# Where can a Newton search for the Fermi level start?

A free-electron band is interpolated linearly inside small tetrahedra of $\mathbf k$-space. For one of them, $n_T(E)$ counts the states below level $E$, in units of $V_T/V_G$ (tetrahedron volume over Brillouin-zone volume). The energies at its corners are $\varepsilon_1$ to $\varepsilon_4$. Newton's method seeks the level that gives the wanted count: follow the tangent to the dashed horizontal line, then move vertically to the curve.

**1. In panel (a), why do $E_1$ and $E_2$ fall on opposite sides of the solution?**

At $E_0$ the curve bends downwards, so its tangent lies above it and meets the wanted count too far left. At $E_1$ the curve bends upwards. The tangent now lies below it and meets the wanted count too far right.

**2. What is the density of states at $E_0$ in panel (a)?**

It is the slope of the count, and the red line supplies it. From $E_0$ the line drops by about 0.49 over 0.34 eV, so the density of states is $0.49/0.34\approx1.4$ per eV, in units of $V_T/V_G$.

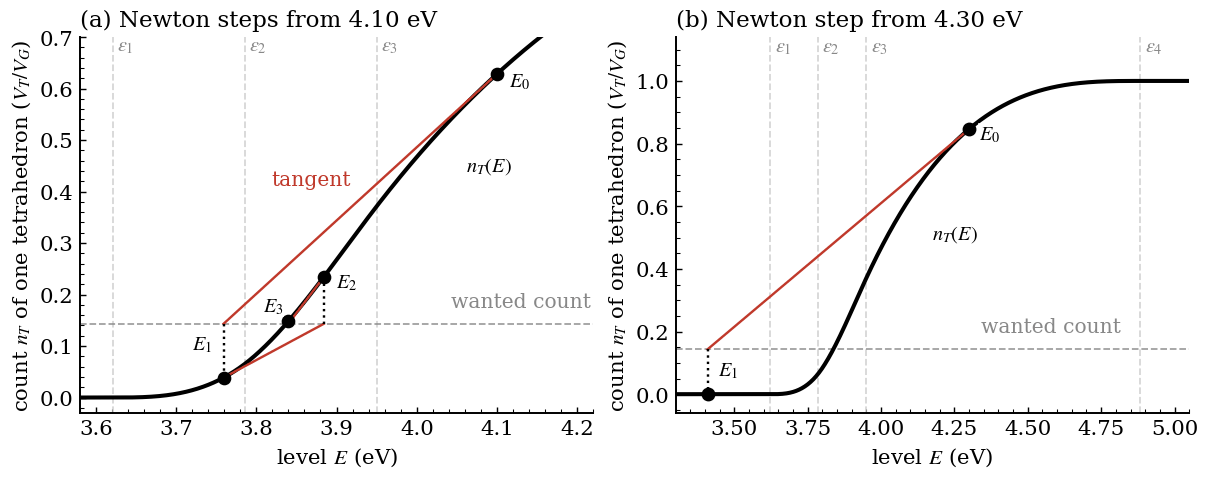

**3. Why does panel (b) show only one step?**

Compare $E_1$ with $\varepsilon_1$. The new level lies where this tetrahedron holds no states, so the slope is zero. The next Newton step would divide by that slope, and the search stops.

**4. What is the highest start whose first step avoids the empty region?**

In the limiting case, the tangent meets the wanted count exactly at $\varepsilon_1$. In panel (b), put a ruler through the crossing of the $\varepsilon_1$ line and the dashed horizontal line. Turn it until it just touches the upper, downward-bending part of the curve. The point of contact is near 4.2 eV, and a higher start on the rising curve sends the first step below $\varepsilon_1$.

**5. Is a start just below that limit safe?**

No. Its first step lands just above $\varepsilon_1$, where the count grows as $(E-\varepsilon_1)^3$ and the slope only as $(E-\varepsilon_1)^2$. The missing count is still about 0.14, so dividing it by a tiny slope gives an enormous step to the right. The search lands beyond $\varepsilon_4$, on the full plateau, where the slope is zero again.

The limit for lasting success must therefore lie below the ruler's value, but above the start in panel (a), which converges. A robust program keeps one level with too low a count and one with too high a count, and halves the interval whenever Newton's step would leave it.

In a full calculation the counts of all tetrahedra are added before the level is sought. Others then supply slope where this one is empty or full, so these limits belong to the single tetrahedron.